\section{Le Chatelier's rule from a common limit flame temperature}

\subsection{The two-fuel model}

The lower flammability limit of a fuel in air is the smallest fuel mole fraction at which the mixture is flammable. The smallest system with a mixing rule for this limit contains two fuels. We take a duct in which air carries two model vapours with the formulae of isopropanol (fuel 1) and acetone (fuel 2), which burn according to
\begin{equation}
\begin{aligned}
\mathrm{C_3H_8O}+\tfrac{9}{2}\,\mathrm{O_2}&\to 3\,\mathrm{CO_2}+4\,\mathrm{H_2O},\\
\mathrm{C_3H_6O}+4\,\mathrm{O_2}&\to 3\,\mathrm{CO_2}+3\,\mathrm{H_2O}.
\end{aligned}
\label{eq:lc-reactions}
\end{equation}
The premises are the following.
\begin{enumerate}
\item The gases are ideal, start at the temperature $T_0$ and burn adiabatically at constant pressure.
\item Each fuel burns completely by its own reaction and releases a heat $q_i>0$ per mole at $T_0$, with water as vapour, whatever the amount of the other fuel. Nitrogen is inert and the products do not dissociate.
\item The mixture is lean: oxygen is left after combustion.
\item The molar heat capacities at constant pressure, $c_k$, are independent of temperature.
\item A lean mixture is flammable when its adiabatic flame temperature $T$ reaches or exceeds a limit value $T^*$, which is the same for both fuels and for all their blends. We write $\theta=T^*-T_0>0$.
\end{enumerate}

One mole of unburnt gas contains $x_1$ and $x_2$ moles of the fuels and $1-x$ moles of air, where $x=x_1+x_2$. The air consists of oxygen, with mole fraction $z$, and nitrogen. The fractions within the fuel are $y_i=x_i/x$, so that $y_1+y_2=1$.

\subsection{Solution in closed form}

By Eq.~\eqref{eq:lc-reactions}, the amounts after combustion, per mole of unburnt gas, are
\begin{equation}
\begin{aligned}
n_{\mathrm{CO_2}}&=3x, & n_{\mathrm{H_2O}}&=4x_1+3x_2,\\
n_{\mathrm{N_2}}&=(1-z)(1-x), & n_{\mathrm{O_2}}&=z(1-x)-\tfrac{9}{2}x_1-4x_2 .
\end{aligned}
\label{eq:lc-amounts}
\end{equation}
Their total heat capacity is linear in the fuel fractions,
\begin{equation}
C=\sum_k n_kc_k=c_a+d_1x_1+d_2x_2 ,
\label{eq:lc-capacity}
\end{equation}
where $c_a=zc_{\mathrm{O_2}}+(1-z)c_{\mathrm{N_2}}$ is the heat capacity of air and
\begin{equation}
\begin{aligned}
d_1&=3c_{\mathrm{CO_2}}+4c_{\mathrm{H_2O}}-\tfrac{9}{2}c_{\mathrm{O_2}}-c_a,\\
d_2&=3c_{\mathrm{CO_2}}+3c_{\mathrm{H_2O}}-4c_{\mathrm{O_2}}-c_a .
\end{aligned}
\end{equation}
Each $d_i$ counts the products formed, the oxygen consumed and the air displaced by one mole of fuel.

The enthalpy is conserved by premise 1. Since it is a state function, we may let the reactions run at $T_0$ and then use the released heat to warm the burnt gas:
\begin{equation}
q_1x_1+q_2x_2=(T-T_0)\sum_k n_kc_k .
\label{eq:lc-balance}
\end{equation}
Setting $T=T^*$ and inserting Eq.~\eqref{eq:lc-capacity} gives the limit as a straight line in the $(x_1,x_2)$ plane,
\begin{equation}
(q_1-\theta d_1)\,x_1+(q_2-\theta d_2)\,x_2=c_a\theta .
\label{eq:lc-line}
\end{equation}
Its intercepts with the axes are the limits of the pure fuels,
\begin{equation}
L_i=\frac{c_a\theta}{q_i-\theta d_i}.
\label{eq:lc-pure}
\end{equation}
We require $q_i>\theta d_i$ and $n_{\mathrm{O_2}}>0$ at both intercepts. Because $n_{\mathrm{O_2}}$ is linear in $x_1$ and $x_2$ and positive in pure air, it is then positive throughout the triangle enclosed by the axes and the line. Premise 3 therefore holds at the limit of every blend.

Dividing Eq.~\eqref{eq:lc-line} by $c_a\theta$ gives $x_1/L_1+x_2/L_2=1$. With $x_i=y_iL_{\mathrm{mix}}$ this is Le Chatelier's rule,
\begin{equation}
\frac{1}{L_{\mathrm{mix}}}=\frac{y_1}{L_1}+\frac{y_2}{L_2}.
\label{eq:lc-rule}
\end{equation}
The heats of combustion, the heat capacities and $T^*$ have all been absorbed into the two pure limits.

Away from the limit, Eqs.~\eqref{eq:lc-capacity}, \eqref{eq:lc-balance} and \eqref{eq:lc-pure} give
\begin{equation}
T-T^*=\frac{c_a\theta}{C}\,(\Lambda-1),\qquad
\Lambda=\frac{x_1}{L_1}+\frac{x_2}{L_2}.
\label{eq:lc-index}
\end{equation}
As $C>0$, a lean mixture is flammable for $\Lambda\ge1$ and not flammable for $\Lambda<1$.

The limit in Eq.~\eqref{eq:lc-rule} is a weighted harmonic mean. The arithmetic mean $\bar L=y_1L_1+y_2L_2$ differs from it by
\begin{equation}
\bar L-L_{\mathrm{mix}}=\frac{y_1y_2\,(L_1-L_2)^2}{y_1L_2+y_2L_1}\ge0 ,
\end{equation}
so it overstates the limit of a blend of two fuels with different $L_i$.

\subsection{Numbers for a solvent duct}

The gas enters at $T_0=$ 300~K. The following parameters are assumed, and the results belong to the model rather than to the real solvents: $T^*=$ 1600~K, $z=$ 0.21, $q_1=$ 1900~kJ/mol, $q_2=$ 1700~kJ/mol, and heat capacities of 52, 41, 34 and 32~J/(mol\,K) for $\mathrm{CO_2}$, $\mathrm{H_2O}$, $\mathrm{O_2}$ and $\mathrm{N_2}$, respectively.

These give $c_a=$ 32.42~J/(mol\,K), $d_1=$ 134.6~J/(mol\,K) and $d_2=$ 110.6~J/(mol\,K). The pure limits are $L_1=$ 2.443\,\% and $L_2=$ 2.708\,\% by mole. Table~\ref{tab:lc} compares the rule with the root of the enthalpy balance, summed species by species at $T=T^*$. The two agree, and oxygen remains in each case.

\begin{table}[ht]
\centering
\caption{Lower limits of the model blends in mole per cent, and the oxygen left at the limit in moles per mole of unburnt gas.}
\label{tab:lc}
\begin{tabular}{ccccc}
\hline
$y_1$ & Root of Eq.~\eqref{eq:lc-balance} & Rule, Eq.~\eqref{eq:lc-rule} & $\bar L$ & $n_{\mathrm{O_2}}$\\
\hline
0 & 2.708 & 2.708 & 2.708 & 0.0960\\
1/4 & 2.637 & 2.637 & 2.642 & 0.0957\\
1/2 & 2.569 & 2.569 & 2.576 & 0.0954\\
3/4 & 2.504 & 2.504 & 2.509 & 0.0952\\
1 & 2.443 & 2.443 & 2.443 & 0.0949\\
\hline
\end{tabular}
\end{table}

Let the duct carry $x_1=$ 1.5\,\% and $x_2=$ 1.2\,\%. The vapours stand at 0.614 and 0.443 of their own limits, so neither would be flammable alone. Together they form a lean mixture with $\Lambda=$ 1.057 and $T=$ 1667~K, which exceeds $T^*$: the mixture is flammable. Adding $r$ moles of air at $T_0$ per mole of this gas divides $\Lambda$ by $1+r$. A chosen target of $\Lambda=$ 0.25 thus requires $r=$ 3.23.

When branches carrying these vapours in air at $T_0$ merge, the $x_i$, and hence $\Lambda$, are averaged with the molar flows as weights. Branches that each have $\Lambda<1$ therefore give $\Lambda<1$ in the common duct.

\subsection{Comparison with the general statement}

Now admit any number of fuels and drop premise 4, allowing positive heat capacities $c_k(T)$. Let $\nu_{ki}$ be the moles of species $k$ formed per mole of fuel $i$, negative for oxygen, and define
\begin{equation}
H_k=\int_{T_0}^{T^*}c_k(T')\,dT',\qquad H_a=zH_{\mathrm{O_2}}+(1-z)H_{\mathrm{N_2}} .
\end{equation}
The heat released, less the heat needed to bring the burnt gas to $T^*$, is
\begin{equation}
\begin{aligned}
\Delta&=\sum_i q_ix_i-\Bigl(1-\sum_i x_i\Bigr)H_a-\sum_{i,k}x_i\nu_{ki}H_k\\
&=H_a\Bigl(\sum_i\frac{x_i}{L_i}-1\Bigr),
\qquad L_i=\frac{H_a}{q_i+H_a-\sum_k\nu_{ki}H_k}.
\end{aligned}
\label{eq:lc-surplus}
\end{equation}
Each $L_i$ is again required to be positive and lean. The enthalpy of the burnt gas rises with temperature, so $T\ge T^*$ is equivalent to $\Delta\ge0$, and the limit $\Delta=0$ obeys
\begin{equation}
\frac{1}{L_{\mathrm{mix}}}=\sum_i\frac{y_i}{L_i}.
\label{eq:lc-general}
\end{equation}
For $H_k=c_k\theta$, the $L_i$ of Eq.~\eqref{eq:lc-surplus} reduce to Eq.~\eqref{eq:lc-pure}. The two-fuel model thus contains the whole mechanism: independent, complete combustion makes the enthalpy balance linear in the $x_i$, and a common $T^*$ makes its coefficients independent of the blend.

No expansion in the fuel fractions was made; the fuels need to be dilute in the sense of premise 3. Replacing $C$ by $c_a$ would set $d_i=0$ and lower each pure limit by the fraction $\theta d_i/q_i$, here 9.2\,\% and 8.5\,\%, while leaving the form of the rule unchanged.

\subsection{Unequal limit temperatures}

To isolate the role of premise 5, return to the two-fuel model and assign limit temperature rises $\theta_1$ and $\theta_2$ to the pure fuels and $\theta_m$ to the blend. Equation~\eqref{eq:lc-line}, applied to each of the three, gives
\begin{equation}
\frac{1}{L_{\mathrm{mix}}}-\sum_i\frac{y_i}{L_i}
=\frac{1}{c_a}\sum_i y_iq_i\Bigl(\frac{1}{\theta_m}-\frac{1}{\theta_i}\Bigr).
\label{eq:lc-defect}
\end{equation}
The right side vanishes when $\theta_m$ is the harmonic mean of the $\theta_i$ with weights $y_iq_i$. A common limit temperature is therefore sufficient for the rule, but not necessary. If we assume instead $\theta_m=y_1\theta_1+y_2\theta_2$, Eq.~\eqref{eq:lc-defect} becomes
\begin{equation}
\frac{1}{L_{\mathrm{mix}}}-\sum_i\frac{y_i}{L_i}
=\frac{y_1y_2\,(\theta_1-\theta_2)}{c_a\theta_m}
\Bigl(\frac{q_1}{\theta_1}-\frac{q_2}{\theta_2}\Bigr).
\end{equation}
With assumed limit temperatures of 1500~K for fuel 1 and 1700~K for fuel 2, the pure limits become 2.238\,\% and 2.937\,\%. For the equimolar blend the rule then gives 2.540\,\%, whereas the enthalpy balance gives the higher limit of 2.569\,\%.

Le Chatelier's rule is compared with the enthalpy balance in the figure for all blends, at the same heats of combustion and heat capacities as before. With the common $T^*=$ 1600~K the two give a single curve; with limit temperatures of 1500~K and 1700~K and $\theta_m=y_1\theta_1+y_2\theta_2$, they agree only for the pure fuels, and the balance lies above the rule in between. The balance crosses the curve for the common $T^*$ at $y_1=1/2$, where $\theta_m=\theta$.

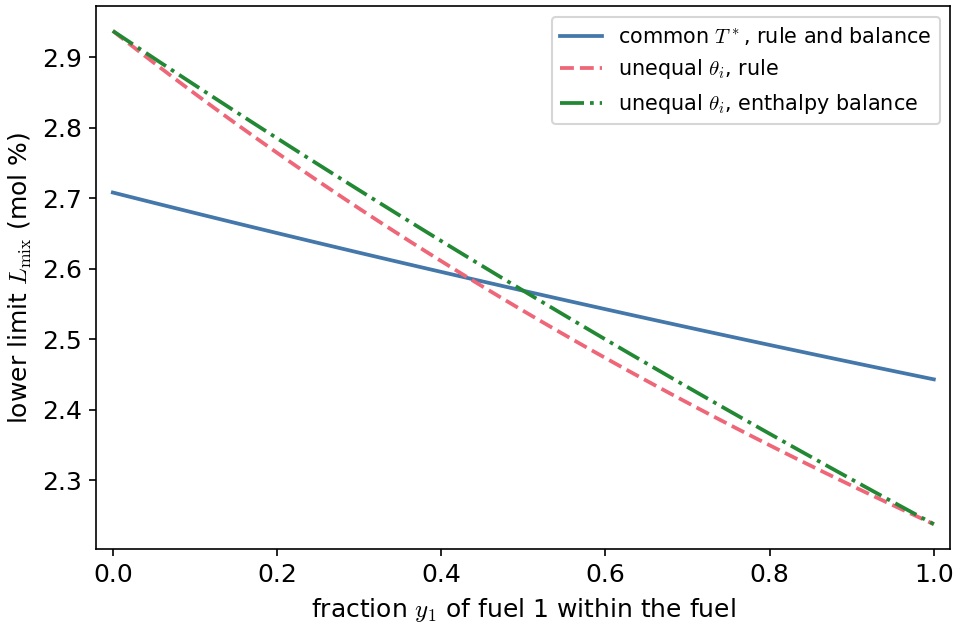

